# Nosé–Hoover–Langevin dynamics: invariant measure and hypoellipticity

**Lecturer:** Take $N$ classical degrees of freedom with coordinates $q_i$, momenta $p_i$, constant masses $m_i$ and Hamiltonian $H=K+U(q)$, where $K=\sum_i p_i^2/2m_i$. Put $\beta=1/k_BT$. The potential $U$ is smooth and tends to infinity as $|q|\to\infty$, and $e^{-\beta U}$ is integrable. The Nosé–Hoover–Langevin dynamics is the Itô system

$$dq_i=\frac{p_i}{m_i}\,dt,\qquad dp_i=(F_i-\xi p_i)\,dt,\qquad d\xi=(g-\gamma\xi)\,dt+\sigma\,dW, \tag{1}$$

$$F_i=-\frac{\partial U}{\partial q_i},\qquad g=\frac{1}{\mu}\left(\sum_i\frac{p_i^2}{m_i}-Nk_BT\right),\qquad \sigma=\sqrt{\frac{2\gamma k_BT}{\mu}}.$$

Here $W$ is a standard Wiener process, $\xi$ and the constant $\gamma>0$ are rates, and the thermostat mass $\mu>0$ has the dimension of energy times time squared.

**Student:** There are $2N+1$ variables, and the noise enters one of them. Why should that produce a canonical distribution?

**Lecturer:** Two statements need proof: that the distribution is preserved, and that a single trajectory samples it. We prove the first for general $U$ and the second for harmonic modes of distinct frequencies.

## Problem 1. The invariant measure

*Show that the probability density $\rho\propto e^{-\beta\mathcal E}$, with $\mathcal E=H+\mu\xi^2/2$, is invariant under (1).*

**Solution.**

**Lecturer:** Let $X_0$ be the drift vector field of (1), read as a first-order differential operator, and let $X_1=\sigma\partial_\xi$. The generator is $\mathcal L=X_0+\tfrac12X_1^2$, and a density $f$ obeys the Fokker–Planck equation

$$\partial_tf=\mathcal L^\dagger f=-\operatorname{div}(fX_0)+\tfrac12\sigma^2\partial_\xi^2f.$$

Split $\mathcal L^\dagger\rho$ into three parts. The Hamiltonian flow has zero divergence and conserves $\mathcal E$, so it contributes nothing. The damping of $\xi$ and the noise together give

$$\partial_\xi\left(\gamma\xi\rho+\frac{\gamma k_BT}{\mu}\,\partial_\xi\rho\right)=0,$$

because $\partial_\xi\rho=-\beta\mu\xi\rho$.

**Student:** The remaining part contains the friction $-\xi p_i$, which changes both the energy and the phase-space volume. That cannot vanish.

**Lecturer:** It cancels against the feedback $g$:

$$\sum_i\partial_{p_i}(\xi p_i\rho)-\partial_\xi(g\rho)=\xi(N-2\beta K)\rho+\beta\mu\xi g\rho=0.$$

Hence $\mathcal L^\dagger\rho=0$. With another count $N'$ in $g$, the remainder would be $(N-N')\xi\rho$, so the count must equal the number of momenta on which the friction acts.

**Student:** A stationary solution is not enough if trajectories can reach infinity in finite time. Negative $\xi$ amplifies the momenta.

**Lecturer:** Apply the generator to $\mathcal E$. The terms $\mp\xi\sum_ip_i^2/m_i$ cancel, and completing the square gives

$$\mathcal L\mathcal E=\gamma k_BT-Nk_BT\xi-\gamma\mu\xi^2\le\gamma k_BT+\frac{(Nk_BT)^2}{4\gamma\mu}.$$

Since $\mathcal E$ tends to infinity in every direction and $\mathcal L\mathcal E$ is bounded above, Khasminskii's test excludes explosion. For a nonexplosive diffusion with smooth coefficients, a probability density with $\mathcal L^\dagger\rho=0$ is invariant. Integrating out $\xi$ leaves the canonical density, proportional to $e^{-\beta H}$, while $\xi$ is an independent Gaussian variable of mean zero and variance $k_BT/\mu$.

## Problem 2. Subspaces that the noise cannot leave

*For $U=\sum_i m_i\omega_i^2q_i^2/2$ with all $\omega_i>0$, show that a mode with zero energy keeps zero energy, and that a mode with positive energy keeps positive energy.*

**Solution.**

**Lecturer:** Set $x_i=\sqrt{m_i}\,\omega_iq_i$ and $y_i=p_i/\sqrt{m_i}$. The energy of mode $i$ is $E_i=(x_i^2+y_i^2)/2$, and

$$\dot x_i=\omega_iy_i,\qquad \dot y_i=-\omega_ix_i-\xi y_i. \tag{2}$$

It follows that $\dot E_i=-\xi y_i^2$, so $|\dot E_i|\le2|\xi|E_i$. Grönwall's inequality gives

$$E_i(0)\,e^{-2\int_0^t|\xi|\,ds}\le E_i(t)\le E_i(0)\,e^{2\int_0^t|\xi|\,ds}.$$

The integral is finite because $\xi$ is continuous and does not explode. Each subspace $x_i=y_i=0$ is therefore invariant, and so is the open set

$$\Omega=\{E_i>0\text{ for all }i\}=(\mathbb R^2\setminus\{0\})^N\times\mathbb R.$$

**Student:** Then $\rho$ is not the unique invariant measure. If every mode is at rest, $\xi$ is an Ornstein–Uhlenbeck process with a stationary law of its own.

**Lecturer:** Correct, so uniqueness has to be stated on $\Omega$. We shall need two of its properties. Its complement has zero volume, so $\rho$ gives $\Omega$ probability one. It is also connected, because a plane without one point is connected.

## Problem 3. Brackets for one oscillator

*Show that for $N=1$ the dynamics satisfies Hörmander's condition on $\Omega$.*

**Solution.**

**Lecturer:** The Lie bracket of two vector fields is $[X,Y]=XY-YX$. Let $\mathcal M$ consist of the linear combinations, with smooth functions as coefficients, of $X_1$ and all iterated brackets of $X_0$ and $X_1$. The field $X_0$ itself is not put on this list. Hörmander's condition, in its parabolic form, requires the fields of $\mathcal M$ to span the tangent space at every point of an open set.

Hörmander's theorem then says that $\mathcal L^\dagger$ and $\partial_t-\mathcal L^\dagger$ are hypoelliptic there: a distribution is smooth wherever its image under the operator is smooth. In particular, stationary measures and transition probabilities at $t>0$ have smooth densities on that set.

The product rule $[X,fY]=f[X,Y]+(Xf)Y$ shows that $\mathcal M$ is closed under brackets among its members and under brackets with $X_0$.

**Student:** But $X_0$ is nonlinear, so each bracket will be longer than the last.

**Lecturer:** The nonlinear terms can be subtracted. Keep $N$ general for now, and collect the mode variables into the column $z=(x_1,y_1,\dots,x_N,y_N)$. Define

$$J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\quad P=\begin{pmatrix}0&0\\0&1\end{pmatrix},\quad S=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Equation (2) reads $\dot z=(A-\xi B)z$, with the block-diagonal matrices $A=\bigoplus_i\omega_iJ$ and $B=\bigoplus_iP$. For a constant matrix $M$, write $V_M=(Mz)\cdot\nabla_z$. Differentiation gives $[V_M,V_{M'}]=-V_{[M,M']}$, where $[M,M']$ is the matrix commutator. The drift is

$$X_0=V_A-\xi V_B+(g-\gamma\xi)\,\partial_\xi.$$

Because $\sigma>0$, the field $\partial_\xi$ belongs to $\mathcal M$. So does $V_B$, since

$$[\partial_\xi,X_0]=-V_B-\gamma\,\partial_\xi.$$

Now suppose that $V_M$ belongs to $\mathcal M$. Then

$$[X_0,V_M]=-V_{[A,M]}-\xi\,[V_B,V_M]-(V_Mg)\,\partial_\xi.$$

The left side and the last two terms lie in $\mathcal M$, so $V_{[A,M]}$ does too. By induction, $\mathcal M$ contains $V_{C_k}$ for every matrix of the sequence

$$C_0=B,\qquad C_{k+1}=[A,C_k]. \tag{3}$$

**Student:** For one oscillator $V_B=y\,\partial_y$. It vanishes at the turning points, where the friction has no momentum to act on. Does the condition not fail there?

**Lecturer:** The next two fields cover those points. Matrix multiplication gives

$$[J,P]=S,\qquad [J,S]=2Z,\qquad [J,Z]=-2S. \tag{4}$$

Thus $C_1=\omega S$ and $C_2=2\omega^2Z$. The vectors $C_1z=\omega(y,x)$ and $C_2z=2\omega^2(x,-y)$ have the determinant

$$\det(C_1z,\,C_2z)=-2\omega^3(x^2+y^2)=-4\omega^3E. \tag{5}$$

For $E>0$ they span the plane of the oscillator, and $\partial_\xi$ supplies the third direction. At $E=0$ the condition fails: $X_0$ and $X_1$ are tangent to the $\xi$ axis, and brackets of fields tangent to a submanifold are tangent to it.

## Problem 4. Several modes

*Show that Hörmander's condition holds on $\Omega$ for $N$ modes whose frequencies are pairwise distinct.*

**Solution.**

**Student:** The same $\xi$ multiplies every momentum. I see nothing that could push one mode and leave the others alone.

**Lecturer:** The commutators with $A$ weight each mode by its own frequency. By (4), two of them multiply an $S$ or a $Z$ in block $i$ by $\lambda_i=-4\omega_i^2$. The sequence (3) is therefore

$$C_{2k+1}=\bigoplus_i\lambda_i^k\,\omega_iS,\qquad C_{2k+2}=\bigoplus_i\lambda_i^k\,2\omega_i^2Z,\qquad k=0,1,\dots$$

Form the square matrix with columns $C_1z,\dots,C_{2N}z$. Its two-by-two block for mode $i$ and index $k$ is $\lambda_i^kG_i$, where $G_i$ has the columns $\omega_i(y_i,x_i)$ and $2\omega_i^2(x_i,-y_i)$. The matrix thus factorises as

$$\Big(\bigoplus_iG_i\Big)(\Lambda\otimes I_2),\qquad \Lambda_{ik}=\lambda_i^k,\quad k=0,\dots,N-1,$$

with $I_2$ the two-by-two identity. Equation (5) gives $\det G_i$. The Vandermonde matrix $\Lambda$ has determinant $\prod_{i<j}(\lambda_j-\lambda_i)$, and this enters twice through the Kronecker product. Hence

$$D=\det(C_1z,\dots,C_{2N}z)=\prod_i\left(-4\omega_i^3E_i\right)\prod_{i<j}16\left(\omega_j^2-\omega_i^2\right)^2. \tag{6}$$

For distinct positive frequencies, $D\ne0$ throughout $\Omega$. Together with $\partial_\xi$, these fields span all $2N+1$ directions. Since $\Lambda$ is invertible, suitable combinations of the $C_k$ act on a single mode, which answers your objection. On a subspace $E_i=0$ the condition fails, by the tangency argument of Problem 3.

## Problem 5. Equal frequencies

*Find the equation for the relative phase of two modes, and decide whether $\rho$ can be the unique invariant probability measure on $\Omega$ when their frequencies coincide.*

**Solution.**

**Student:** For equal frequencies $D$ vanishes, but that could be a poor choice of brackets. It does not prove that the sampling fails.

**Lecturer:** For that we need a conserved quantity. On $\Omega$ write $x_i=r_i\sin\theta_i$ and $y_i=r_i\cos\theta_i$, with $r_i>0$ and with $\theta_i$ followed continuously in time. From (2),

$$\dot\theta_i=\frac{y_i\dot x_i-x_i\dot y_i}{r_i^2}=\omega_i+\frac{\xi}{2}\sin2\theta_i.$$

The relative phase $\delta=\theta_j-\theta_i$ then obeys

$$\dot\delta=\omega_j-\omega_i+\xi\cos(\theta_i+\theta_j)\sin\delta. \tag{7}$$

If $\omega_i=\omega_j$, the derivative of $\sin\delta$ is $\sin\delta$ times a continuous function of time. The sign of $\sin\delta$ is therefore conserved for every realisation of the noise.

Under $\rho$ the angles are independent and uniform modulo $2\pi$, so the invariant set $\sin\delta>0$ has probability $1/2$. The density equal to $2\rho$ on this set and zero elsewhere is a second invariant probability density, and uniqueness fails.

If instead $\omega_j>\omega_i$, equation (7) gives $\dot\delta=\omega_j-\omega_i>0$ wherever $\sin\delta=0$. The phase can then cross multiples of $\pi$ upward, and it cannot cross back.

## Problem 6. From smoothness to time averages

*For pairwise distinct frequencies, show that every trajectory starting in $\Omega$ samples $\rho$ with probability one, and that $\rho$ is the unique invariant probability measure on $\Omega$.*

**Solution.**

**Student:** Hypoellipticity is a local statement about smoothness. Why could $\Omega$ not split into two regions that never communicate?

**Lecturer:** Suppose that $\Gamma\subset\Omega$ is an invariant set, with indicator function $\chi$. The restriction of an invariant measure to an invariant set is invariant, so $\mathcal L^\dagger(\chi\rho)=0$ in the sense of distributions. By Problem 4 and Hörmander's theorem, $\chi\rho$ agrees almost everywhere with a smooth function on $\Omega$.

Now divide by $\rho$, which is smooth and positive. Then $\chi$ agrees almost everywhere with a continuous function, whose values must lie in the set $\{0,1\}$. Such a function is constant on the connected set $\Omega$. So $\Gamma$ has probability zero or one, which means that $\rho$ is ergodic.

For a function $\varphi$ that is continuous on $\Omega$ and integrable against $\rho$, Birkhoff's theorem gives

$$\lim_{t\to\infty}\frac1t\int_0^t\varphi\big(z(s),\xi(s)\big)\,ds=\int_\Omega\varphi\,\rho\,dz\,d\xi \tag{8}$$

with probability one, where $\rho$ is normalised in the variables $z$ and $\xi$.

**Student:** Birkhoff's theorem covers almost every starting point. Mine could be one of the exceptions.

**Lecturer:** Start anywhere in $\Omega$. At a time $t_0>0$ the trajectory is still in $\Omega$ by Problem 2, and its law has a density by the parabolic part of Hörmander's theorem. It thus lies outside the exceptional set, which has zero volume, with probability one. The interval before $t_0$ does not affect the limit, so (8) holds for every start in $\Omega$.

Finally, average (8) over starting points drawn from any invariant probability measure on $\Omega$, with $\varphi$ bounded and continuous. By invariance and dominated convergence, the left side becomes the mean of $\varphi$ in that measure. All these means equal those of $\rho$, so the two measures coincide.

## Problem 7. Three normal modes of a water molecule

*Model water as a bent, mirror-symmetric triatomic molecule with classical harmonic vibrations and with translations and rotations removed, so that $N=9-6=3$. Assume the round model wavenumbers $\tilde\nu_1$ = 1600 cm⁻¹ for the bend, $\tilde\nu_2$ = 3700 cm⁻¹ for the symmetric stretch and $\tilde\nu_3$ = 3800 cm⁻¹ for the antisymmetric stretch. Apply (1) to the normal coordinates at $T$ = 300 K, with any $\gamma>0$ and with $\mu=3k_BT\tau^2$ for an assumed $\tau$ = 10 fs. Check Hörmander's condition, find the long-time averages, and identify the starts that fail.*

**Solution.**

**Lecturer:** With $\omega_i=2\pi c\tilde\nu_i$ and $c$ the speed of light, the model's angular frequencies are 301, 697 and 716 rad/ps. Measure frequencies in units of $\omega_1$ and energies in units of $k_BT$, and put $u_i=\omega_i/\omega_1$. At any point with $E_1=E_2=E_3=k_BT$, equation (6) becomes

$$D=\prod_i\left(-4u_i^3\right)\prod_{i<j}16\left(u_j^2-u_i^2\right)^2,$$

which equals −1.52 × 10⁹. Elsewhere this value is multiplied by $\prod_i(E_i/k_BT)$, so Hörmander's condition holds on all of the seven-dimensional set $\Omega$, and (8) applies.

The area element of a mode is $dE_i\,d\theta_i$. Under $\rho$ the three energies are therefore independent, each with density $\beta e^{-\beta E_i}$, mean $k_BT$ and variance $(k_BT)^2$. The long-time statistics of the model are:

| Quantity | Formula | Value |
|---|---|---|
| Mean energy of each mode | $k_BT$ | 25.9 meV |
| Mean of $H$ | $3k_BT$ | 77.6 meV |
| Standard deviation of $H$ | $\sqrt3\,k_BT$ | 44.8 meV |
| Standard deviation of $\xi$ | $1/(\sqrt3\,\tau)$ | 57.7 ps⁻¹ |

**Student:** The two stretches differ by just 100 cm⁻¹. Does the conserved sign of Problem 5 not come back?

**Lecturer:** We can calculate how often that sign changes. Apply (8) to the right side of (7). Under $\rho$, the variable $\xi$ has mean zero and is independent of the angles, so $\delta(t)/t\to\omega_j-\omega_i$. All crossings of multiples of $\pi$ are upward, so their number differs from $[\delta(t)-\delta(0)]/\pi$ by at most one. The long-time mean interval between sign changes of $\sin\delta$ is therefore

$$t_{ij}=\frac{\pi}{\omega_j-\omega_i}=\frac{1}{2c(\tilde\nu_j-\tilde\nu_i)},$$

independently of $\mu$ and $\gamma$. For the model it takes these values:

| Pair of modes | $u_j^2-u_i^2$ | $t_{ij}$ in fs |
|---|---|---|
| Bend, symmetric stretch | 4.35 | 7.94 |
| Bend, antisymmetric stretch | 4.64 | 7.58 |
| The two stretches | 0.293 | 167 |

The two stretches give the smallest frequency factor in $D$ and the longest interval. That interval diverges as the gap closes, and it is finite for every nonzero gap.

The straight line of slope $-1$ on the logarithmic axes is $t_{23}$, which grows toward the conserved sign of Problem 5 as the gap shrinks, while $t_{13}$ levels off at $t_{12}$ = 7.94 fs. Both intervals are plotted against the gap $\tilde\nu_3-\tilde\nu_2$, with $\tilde\nu_1$ = 1600 cm⁻¹ and $\tilde\nu_2$ = 3700 cm⁻¹ held fixed. The vertical line marks the model's gap of 100 cm⁻¹, where the sign for the two stretches changes on average every 167 fs.

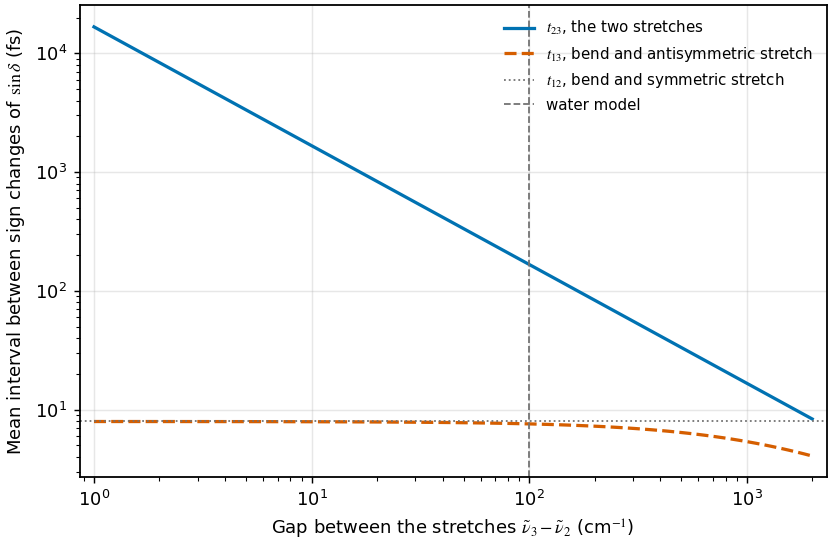

**Student:** Then I may start from any distorted geometry. I stretch both bonds equally, open the angle, and release the atoms from rest.

**Lecturer:** That start lies outside $\Omega$. The bond angle and the sum of the bond lengths are even under the mirror that exchanges the hydrogen atoms, while the difference of the bond lengths is odd. A mirror-symmetric quadratic Hamiltonian does not couple even to odd coordinates, so this difference is proportional to the coordinate of mode 3. Your start has $x_3=y_3=0$. By Problem 2, $E_3$ stays zero for every realisation of the noise, and its time average is zero instead of 25.9 meV.

Give each of the three modes a positive energy, however small. The trajectory then starts in $\Omega$, and with probability one its time averages are those of the density proportional to $\exp[-\beta(H+\mu\xi^2/2)]$.